# Parity and sign rule for reversed and heteronuclear bonds

## Statement

In the Slater–Koster two-centre formalism, $E^{AB}_{ab}(\mathbf R)$ is the Hamiltonian matrix element between orbital $a$, of angular momentum $l$, on an atom of species $A$ and orbital $b$, of angular momentum $l'$, on an atom of species $B$. The vector $\mathbf R$, of length $d>0$, points from the first atom to the second. Each element is a linear combination of bond integrals $V_{ll'm}(A,B)$, which are functions of $d$. The first index belongs to the first atom, and $m=0,1,2$, written $\sigma,\pi,\delta$, is the magnitude of the angular momentum about the bond axis. Under premises P1–P3 below, four results hold.

**Reversed bond.** Describing the same bond from its other end gives

$$E^{BA}_{ba}(-\mathbf R)=E^{AB}_{ab}(\mathbf R)^*. \tag{1}$$

**Parity.** Moving the second atom to the opposite side of the first gives

$$E^{AB}_{ab}(-\mathbf R)=(-1)^{l+l'}E^{AB}_{ab}(\mathbf R). \tag{2}$$

**Sign rule.** The bond integrals are real, and at equal $d$

$$V_{l'lm}(B,A)=(-1)^{l+l'}\,V_{ll'm}(A,B). \tag{3}$$

**Number of integrals.** Call a set of integrals independent if Hermiticity, reality, rotations and reflections impose no relation among them. With one shell for each $l=0,\dots,L$ on each atom, a heteronuclear pair ($A\ne B$) and a homonuclear pair ($A=B$) have

$$N_{\rm het}=\frac{(L+1)(L+2)(2L+3)}{6},\qquad N_{\rm hom}=\frac{(L+1)(L+2)(L+3)}{6} \tag{4}$$

independent integrals. A homonuclear pair thus has 4 in an $sp$ basis and 10 in an $spd$ basis, and a heteronuclear pair has 5 and 14. They are distributed as follows.

| Integrals | Factor $(-1)^{l+l'}$ | Homonuclear | Heteronuclear |
|---|---|---|---|
| $ss\sigma$ | $+1$ | 1 | 1 |
| $sp\sigma,\ ps\sigma$ | $-1$ | 1 | 2 |
| $pp\sigma,\ pp\pi$ | $+1$ | 2 | 2 |
| **Total, $sp$** | | **4** | **5** |
| $sd\sigma,\ ds\sigma$ | $+1$ | 1 | 2 |
| $pd\sigma,\ pd\pi,\ dp\sigma,\ dp\pi$ | $-1$ | 2 | 4 |
| $dd\sigma,\ dd\pi,\ dd\delta$ | $+1$ | 3 | 3 |
| **Total, $spd$** | | **10** | **14** |

## Premises and conventions

**P1. Orbitals.** An atom of species $X$ carries the orbitals

$$\chi^X_{l\mu}(\mathbf r)=f^X_l(r)\,C_{lm}P_l^m(\cos\theta)\,\Phi_\mu(\varphi),\qquad \mu=-l,\dots,l,\quad m=|\mu|. \tag{5}$$

The radial function $f^X_l$ is real and is fixed, sign included, once for each species. The normalisation constant $C_{lm}$ is positive, and $P_l^m(u)=(1-u^2)^{m/2}\,\mathrm d^mP_l/\mathrm du^m$, with $P_l$ the Legendre polynomial. The orthonormal azimuthal functions $\Phi_\mu$ are $\cos(m\varphi)/\sqrt\pi$ for $\mu>0$, $1/\sqrt{2\pi}$ for $\mu=0$ and $\sin(m\varphi)/\sqrt\pi$ for $\mu<0$. The angular parts of the three $p$ orbitals are then positive multiples of $x/r$, $y/r$ and $z/r$. All atoms use parallel Cartesian axes. The orbitals are smooth enough, and decay fast enough, for the integrals below to exist and for surface terms at infinity to vanish.

**P2. Two-centre Hamiltonian.** With $A$ at the origin and $B$ at $\mathbf R$, the operator that couples their orbitals is

$$H_{AB}(\mathbf R)=-K\nabla^2+v_A(|\mathbf r|)+v_B(|\mathbf r-\mathbf R|),\qquad K=\frac{\hbar^2}{2m_e}, \tag{6}$$

where $m_e$ is the electron mass. The potentials are real, spherical and fixed by the species. The operator contains no potential of a third atom, no spin-dependent term and no magnetic field.

**P3. Matrix elements.** With $a=(l,\mu)$ and $b=(l',\mu')$,

$$E^{AB}_{ab}(\mathbf R)=\int\chi^A_a(\mathbf r)^*\,H_{AB}(\mathbf R)\,\chi^B_b(\mathbf r-\mathbf R)\,\mathrm d^3r. \tag{7}$$

The bond integrals are defined with the second atom on the positive $z$ axis:

$$V_{ll'm}(A,B)=E^{AB}_{lm,\,l'm}(d\,\hat{\mathbf z}),\qquad 0\le m\le\min(l,l'). \tag{8}$$

## Proof

### Step 1. Hermiticity

Write definition (7) with $B$ at the origin and $A$ at $-\mathbf R$:

$$E^{BA}_{ba}(-\mathbf R)=\int\chi^B_b(\mathbf r)^*\left[-K\nabla^2+v_B(|\mathbf r|)+v_A(|\mathbf r+\mathbf R|)\right]\chi^A_a(\mathbf r+\mathbf R)\,\mathrm d^3r.$$

The shift $\mathbf r'=\mathbf r+\mathbf R$ leaves the Laplacian and the volume element unchanged and turns the bracket into $H_{AB}(\mathbf R)$. Hence

$$E^{BA}_{ba}(-\mathbf R)=\int\chi^B_b(\mathbf r'-\mathbf R)^*\,H_{AB}(\mathbf R)\,\chi^A_a(\mathbf r')\,\mathrm d^3r'.$$

By Green's second identity, with the surface term vanishing by P1, the Laplacian can be moved onto the other orbital. The potentials are real multiplying factors and can be moved as well. The result is the complex conjugate of (7), which proves (1). For the real orbitals (5) the integrand is real, so the block of elements for the reversed bond is the transpose of the original block.

### Step 2. Parity

Inversion, $\mathbf r\to-\mathbf r$, keeps $r$ and sends $\theta\to\pi-\theta$ and $\varphi\to\varphi+\pi$. The polynomial $P_l$ has parity $(-1)^l$, and each differentiation reverses the parity, so $P_l^m(-u)=(-1)^{l-m}P_l^m(u)$. The azimuthal factor obeys $\Phi_\mu(\varphi+\pi)=(-1)^m\Phi_\mu(\varphi)$. Multiplying the two signs gives

$$\chi^X_{l\mu}(-\mathbf r)=(-1)^l\chi^X_{l\mu}(\mathbf r). \tag{9}$$

Now keep $A$ at the origin and put $B$ at $-\mathbf R$:

$$E^{AB}_{ab}(-\mathbf R)=\int\chi^A_a(\mathbf r)^*\left[-K\nabla^2+v_A(|\mathbf r|)+v_B(|\mathbf r+\mathbf R|)\right]\chi^B_b(\mathbf r+\mathbf R)\,\mathrm d^3r.$$

Substitute $\mathbf r=-\mathbf r'$. The Laplacian and the measure are unchanged, and $|\mathbf r+\mathbf R|=|\mathbf r'-\mathbf R|$, so the bracket again becomes $H_{AB}(\mathbf R)$. By (9) the two orbitals become $(-1)^l\chi^A_a(\mathbf r')$ and $(-1)^{l'}\chi^B_b(\mathbf r'-\mathbf R)$. This proves (2).

The substitution maps one placement of the pair onto another and does not use $v_A=v_B$. Equation (2) therefore holds for a heteronuclear pair, which has no inversion centre.

### Step 3. Reduction on the bond axis

Take $\mathbf R=d\,\hat{\mathbf z}$ and cylindrical coordinates $(\rho,\varphi,z)$. Both atoms lie on the axis and share the azimuth $\varphi$. By (5) each orbital has the form $g^X_{lm}(\rho,z)\Phi_\mu(\varphi)$, where the real function $g^X_{lm}$ is the same for $\mu=m$ and $\mu=-m$. The potentials do not depend on $\varphi$, and $\Phi_\mu''=-m^2\Phi_\mu$. The Hamiltonian therefore leaves $\Phi_\mu$ unchanged and acts on $g$ as

$$h_m=-K\left(\partial_\rho^2+\frac1\rho\,\partial_\rho-\frac{m^2}{\rho^2}+\partial_z^2\right)+v_A+v_B.$$

Integration over $\varphi$, with the orthonormality of the $\Phi_\mu$, leaves

$$E^{AB}_{l\mu,\,l'\mu'}(d\,\hat{\mathbf z})=\delta_{\mu\mu'}\iint g^A_{lm}(\rho,z)\,h_m\,g^B_{l'm}(\rho,z-d)\,\rho\,\mathrm d\rho\,\mathrm dz=\delta_{\mu\mu'}V_{ll'm}(A,B). \tag{10}$$

Orbitals with different $\mu$ do not couple, the cosine and sine partners share one integral, and that integral is real. A pair of shells $(l,l')$ thus has $\min(l,l')+1$ bond integrals.

### Step 4. The sign rule

Apply (2) to the ordered pair $(B,A)$ and then use (1):

$$E^{BA}_{ba}(\mathbf R)=(-1)^{l+l'}E^{BA}_{ba}(-\mathbf R)=(-1)^{l+l'}E^{AB}_{ab}(\mathbf R)^*. \tag{11}$$

Set $\mathbf R=d\,\hat{\mathbf z}$ and $\mu=\mu'=m$. By (8) the left side is $V_{l'lm}(B,A)$. The right side is $(-1)^{l+l'}V_{ll'm}(A,B)$, because the integral is real. This proves (3).

Equation (1) has no sign factor because both atoms stay in place. Equation (3) has one because definition (8) puts the second atom on the positive axis in both integrals, so the atoms change places. In particular,

$$V_{ps\sigma}(A,B)=-V_{sp\sigma}(B,A),\qquad V_{ds\sigma}(A,B)=V_{sd\sigma}(B,A),\qquad V_{dpm}(A,B)=-V_{pdm}(B,A).$$

In each relation the species are exchanged together with the angular momenta, so every orbital stays with its own species. Steps 1–4 remain valid when the Hamiltonian is replaced by the unit operator. The overlap integrals therefore obey the same rules, and no orthogonality between orbitals on different atoms is required.

### Step 5. An arbitrary bond direction

Let $\mathbf R=d\,\mathbf n$, and let $Q$ be a rotation with $Q\hat{\mathbf z}=\mathbf n$. The real spherical harmonics of one $l$ transform among themselves under rotations:

$$\chi^X_{l\mu}(Q\mathbf r)=\sum_\nu D^l_{\mu\nu}(Q)\,\chi^X_{l\nu}(\mathbf r).$$

The matrices $D^l$ are real and orthogonal and obey $D^l(Q_1Q_2)=D^l(Q_1)D^l(Q_2)$. Substitute $\mathbf r=Q\mathbf r'$ in (7). Distances and the Laplacian are invariant, so the operator becomes $H_{AB}(d\,\hat{\mathbf z})$. Equation (10) then gives

$$E^{AB}_{l\mu,\,l'\mu'}(d\,\mathbf n)=\sum_{|\nu|\le\min(l,l')}D^l_{\mu\nu}(Q)\,D^{l'}_{\mu'\nu}(Q)\,V_{ll'|\nu|}(A,B). \tag{12}$$

The bond integrals thus determine the elements for every direction.

For an $s$ orbital $D^0=1$. For the $p$ orbitals, labelled $i,j=x,y,z$, the matrix $D^1$ is $Q$ itself. Its last column is $Q_{iz}=n_i$, and orthogonality gives $Q_{ix}Q_{jx}+Q_{iy}Q_{jy}=\delta_{ij}-n_in_j$. Hence

$$\begin{aligned}
E^{AB}_{ss}&=V_{ss\sigma}(A,B),\\
E^{AB}_{sj}&=n_jV_{sp\sigma}(A,B),\\
E^{AB}_{is}&=n_iV_{ps\sigma}(A,B)=-n_iV_{sp\sigma}(B,A),\\
E^{AB}_{ij}&=n_in_jV_{pp\sigma}(A,B)+(\delta_{ij}-n_in_j)V_{pp\pi}(A,B).
\end{aligned} \tag{13}$$

### Step 6. Counting

For fixed $m$, both $l$ and $l'$ run from $m$ to $L$. The integrals $V_{ll'm}(A,B)$ then form a square matrix of order $k=L+1-m$, and $k$ takes the values $1,\dots,L+1$.

For $A\ne B$, equation (3) fixes the matrices of the order $(B,A)$ from those of the order $(A,B)$ and places no condition on the latter. Each has $k^2$ free entries, so

$$N_{\rm het}=\sum_{k=1}^{L+1}k^2=\frac{(L+1)(L+2)(2L+3)}{6}.$$

For $A=B$, equation (3) connects entries of one and the same matrix. To count them, define

$$\tilde V_{ll'm}(A,B)=(-1)^{l'+m}V_{ll'm}(A,B).$$

By the parity of $P_l^m$ found in Step 2, these are the integrals obtained when the orbitals of the second atom are reflected in $z$ about their own centre, so that the two local $z$ axes point at each other. Equation (3) becomes

$$\tilde V_{l'lm}(B,A)=(-1)^{l+m}(-1)^{l+l'}V_{ll'm}(A,B)=\tilde V_{ll'm}(A,B).$$

The sign in (3) is thus tied to the parallel axes of P1. For $A=B$ the matrix $\tilde V$ is symmetric and has $k(k+1)/2$ free entries, so

$$N_{\rm hom}=\sum_{k=1}^{L+1}\frac{k(k+1)}{2}=\frac{(L+1)(L+2)(L+3)}{6}.$$

For $L=1$ the two sums are $1+4=5$ and $1+3=4$. For $L=2$ they are $1+4+9=14$ and $1+3+6=10$.

### Step 7. No further relation

Give the free entries of Step 6 arbitrary real values, complete the set by (3), and define blocks for every direction by (12). Independence follows if these blocks meet all the symmetry requirements.

A rotation about $z$ mixes the cosine and sine partners of a given $m$ by an orthogonal matrix that is the same for every $l$. It leaves the axial block (10) unchanged. Two choices of $Q$ for the same $\mathbf n$ differ by such a rotation, so (12) does not depend on the choice. The product rule for $D^l$ then ensures that the blocks transform correctly under every rotation.

The rotation by $\pi$ about $y$ reverses the bond axis and equals inversion combined with the reflection $y\to-y$. It multiplies $\chi_{l\mu}$ by $(-1)^l$ for $\mu\ge0$ and by $-(-1)^l$ for $\mu<0$. The extra minus signs cancel in (10), where $\mu=\mu'$, so the constructed blocks obey (2). Every improper operation is a rotation combined with inversion, so reflections are satisfied too.

Finally, inserting (3) in (12) gives $E^{BA}_{ba}(\mathbf R)=(-1)^{l+l'}E^{AB}_{ab}(\mathbf R)$, which together with (2) yields (1). Arbitrary values therefore meet all the requirements, and (4) is proved.

## Numerical illustration: a Si–C pair in cubic SiC

### Model

Represent one bond of cubic SiC by a model pair with Si at the origin and C along the tetrahedral direction $\mathbf n=(1,1,1)/\sqrt3$, at an assumed distance of 1.9 Å. Each atom carries the normalised Gaussian orbitals and the potential well

$$s^X=\left(\frac{2\alpha_X}{\pi}\right)^{3/4}e^{-\alpha_Xr^2},\qquad p^X_i=2\sqrt{\alpha_X}\;r_i\,s^X,\qquad v_X=-U_Xe^{-\kappa r^2}.$$

The assumed orbital exponents are 0.5 Å⁻² for Si and 0.9 Å⁻² for C. The assumed well depths are 20 eV for Si and 30 eV for C, and the assumed common well exponent $\kappa$ is 0.6 Å⁻². The model satisfies P1 and P2. All numbers below are the model's, not the material's, and refer to this non-orthogonal basis with the potential zero at infinity.

### Closed forms

Let $\alpha$ be the exponent of the first atom and $\beta$ that of the second, and put $\eta=\alpha\beta/(\alpha+\beta)$ and $\xi=\eta d^2$. Completing the square gives the overlap of the $s$ orbitals,

$$S=\left(\frac{2\sqrt{\alpha\beta}}{\alpha+\beta}\right)^{3/2}e^{-\xi}.$$

Acting on a function of $\mathbf r-\mathbf R$, the Laplacian in $\mathbf r$ equals that in $\mathbf R$. The kinetic $ss$ element is therefore $t=-K\nabla_{\mathbf R}^2S$. This element and its derivatives with respect to $d$ are

$$t=2\eta(3-2\xi)KS,\qquad t'=-4\eta^2(5-2\xi)KS\,d,\qquad t''=-4\eta^2\left[5-4\xi(4-\xi)\right]KS.$$

A $p$ orbital is $\alpha_X^{-1/2}$ times the derivative of the $s$ orbital with respect to its centre. In the kinetic element, a $p$ orbital on the second atom thus brings the operator $\beta^{-1/2}\partial/\partial R_j$, and one on the first atom brings $-\alpha^{-1/2}\partial/\partial R_i$. The second derivative of $t$ is $t''$ along the bond and $t'/d$ across it.

For the potential terms, place the wells at $z_A=0$ and $z_B=d$. The product of the two $s$ orbitals and well $X$ is a Gaussian of exponent $q=\alpha+\beta+\kappa$, centred on the axis at $\zeta_X=(\beta d+\kappa z_X)/q$. Its integral is

$$W_X=-U_X\left(\frac{4\alpha\beta}{q^2}\right)^{3/4}\exp\left(q\zeta_X^2-\beta d^2-\kappa z_X^2\right).$$

This Gaussian has variance $1/(2q)$ along each axis, which fixes the averages of the factors $z$, $z-d$, $z(z-d)$ and $x^2$ supplied by the $p$ orbitals. With sums over the two wells,

$$\begin{aligned}
V_{ss\sigma}&=t+\sum_XW_X,\\
V_{sp\sigma}&=\frac{t'}{\sqrt\beta}+2\sqrt\beta\sum_X(\zeta_X-d)W_X,\\
V_{ps\sigma}&=-\frac{t'}{\sqrt\alpha}+2\sqrt\alpha\sum_X\zeta_XW_X,\\
V_{pp\sigma}&=-\frac{t''}{\sqrt{\alpha\beta}}+4\sqrt{\alpha\beta}\sum_X\left[\zeta_X(\zeta_X-d)+\frac1{2q}\right]W_X,\\
V_{pp\pi}&=-\frac{t'}{d\sqrt{\alpha\beta}}+\frac{2\sqrt{\alpha\beta}}{q}\sum_XW_X.
\end{aligned} \tag{14}$$

### Values

Evaluating (14) separately for the two orders of the atoms, without using (3), gives:

| Integral | Order (Si, C), eV | Order (C, Si), eV |
|---|---|---|
| $V_{ss\sigma}$ | −5.61 | −5.61 |
| $V_{sp\sigma}$ | 5.00 | 7.47 |
| $V_{ps\sigma}$ | −7.47 | −5.00 |
| $V_{pp\sigma}$ | 2.41 | 2.41 |
| $V_{pp\pi}$ | −2.24 | −2.24 |

The three integrals with $l=l'$ agree between the columns. The two mixed integrals change places and sign, as (3) requires. Within one column their magnitudes differ: the coupling of Si $p$ to C $s$ is 1.49 times as large as that of Si $s$ to C $p$.

Which mixed integrals are equal and opposite when the bond length changes? The plot shows all four, evaluated from (14) as functions of $d$ with the exponents and well depths held fixed, and marks the assumed distance of 1.9 Å. At every $d$ each $ps\sigma$ curve is the mirror image about zero of the $sp\sigma$ curve with the species exchanged, as (3) requires, while the two curves for one order of the atoms differ in magnitude.

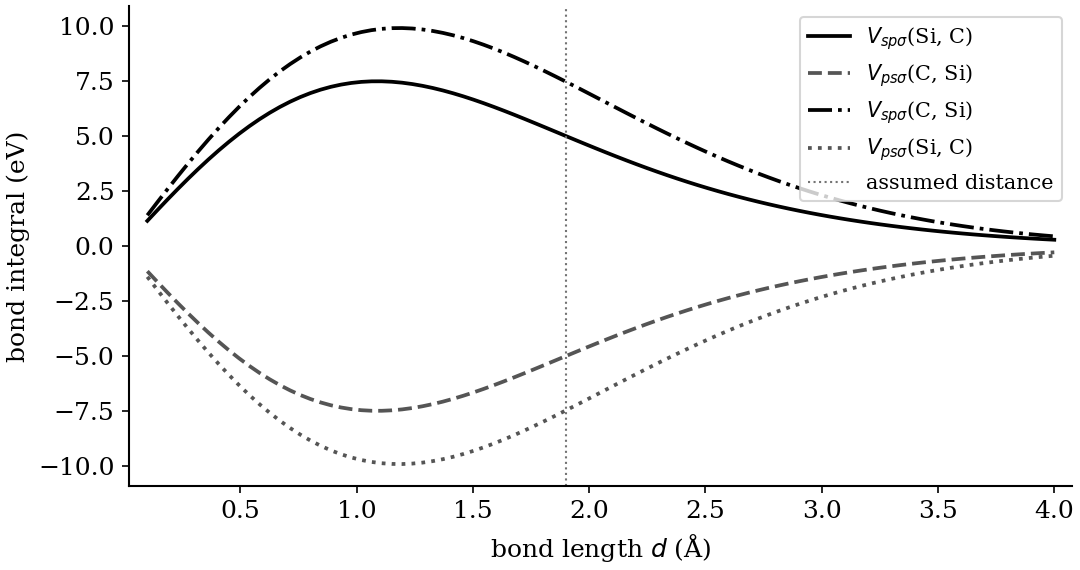

For the bond along $(1,1,1)/\sqrt3$, equation (13) gives the following block, in eV.

| | C $s$ | C $p_x$ | C $p_y$ | C $p_z$ |
|---|---|---|---|---|
| Si $s$ | −5.61 | 2.89 | 2.89 | 2.89 |
| Si $p_x$ | −4.31 | −0.691 | 1.55 | 1.55 |
| Si $p_y$ | −4.31 | 1.55 | −0.691 | 1.55 |
| Si $p_z$ | −4.31 | 1.55 | 1.55 | −0.691 |

Seen from the carbon atom, the same bond has direction $-\mathbf n$ and takes the integrals of the order (C, Si). The element between C $s$ and Si $p_x$ is then $-V_{sp\sigma}(\mathrm C,\mathrm{Si})/\sqrt3$, or −4.31 eV. The element between C $p_x$ and Si $s$ is $-V_{ps\sigma}(\mathrm C,\mathrm{Si})/\sqrt3$, or 2.89 eV. Both equal the transposed entries of the block, in agreement with (1).

Both parts of the rule are needed to obtain the Si $p_x$, C $s$ entry from an $sp\sigma$ integral. Exchanging the species but omitting the sign would give 4.31 eV, which differs from its Hermitian partner by 8.63 eV. Keeping the sign but not exchanging the species would give −2.89 eV. With both, the entry is $-V_{sp\sigma}(\mathrm C,\mathrm{Si})/\sqrt3$, equal to the −4.31 eV of the block.